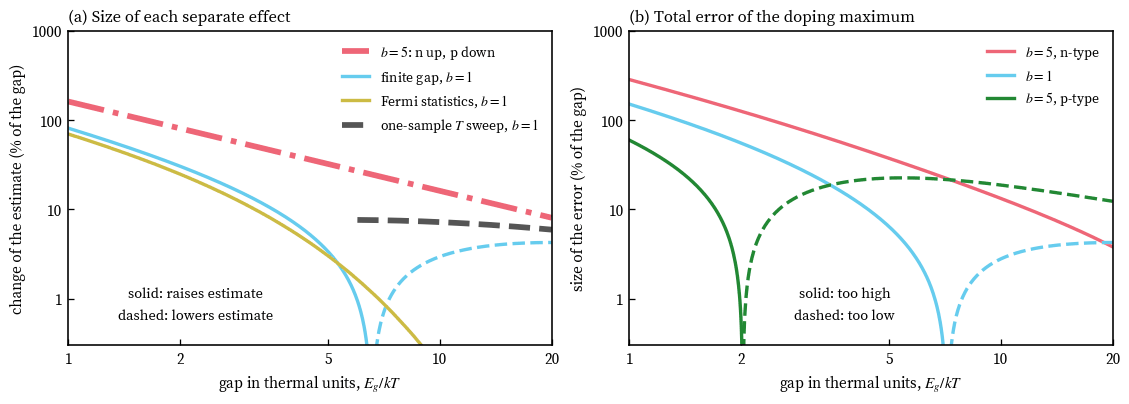

The authors conclude that, for gaps between 10 and 20 $kT$, a measured thermopower peak gives a semiconductor's gap to within 5 %. The figure alone doesn't support this.

The rule being tested is $E_g \approx 2e|S|_{\max}T$, where $S$ is the thermopower, the voltage per degree of temperature difference. The blue curve in (b) does stay below 5 % in that range. But it belongs to a model with two equally good bands ($b=1$), in which the doping is varied at fixed temperature until $|S|$ peaks. A real measurement may depart from this in two ways.

**Unequal bands.** Here $b$ compares how well electrons and holes conduct, counting both their mobility and their available states. Across the authors' range, setting $b=5$ shifts the estimate by $kT\ln 5\approx1.6\,kT$, upward for n-type and downward for p-type. That is 16 % of the gap at 10 $kT$ and still 8 % at 20 $kT$.

**A single heated sample.** Its peak is a different maximum. At 10 $kT$, add the grey curve in (a) to the dashed blue curve in (b). Both lower the estimate, and together they take it about 10 % below the true gap, even with $b=1$.

Fermi statistics, by contrast, can be neglected here: at 10 $kT$ the yellow curve has already left the bottom of panel (a), so the mobility shift is more than 50 times larger. At 2 $kT$ the same correction is worth about a quarter of the gap and must be kept.

The conclusion would need a doping series at fixed temperature, plus either a value of $b$ close to 1 or the maxima of both n-type and p-type material at the same temperature. The second option works because the two shifts are opposite. At 10 $kT$, panel (b) gives $(+13-19)/2=-3$ %, which is where the blue curve lies. At 2 $kT$ the same average remains more than 50 % too high, so the remedy is one for wide gaps only.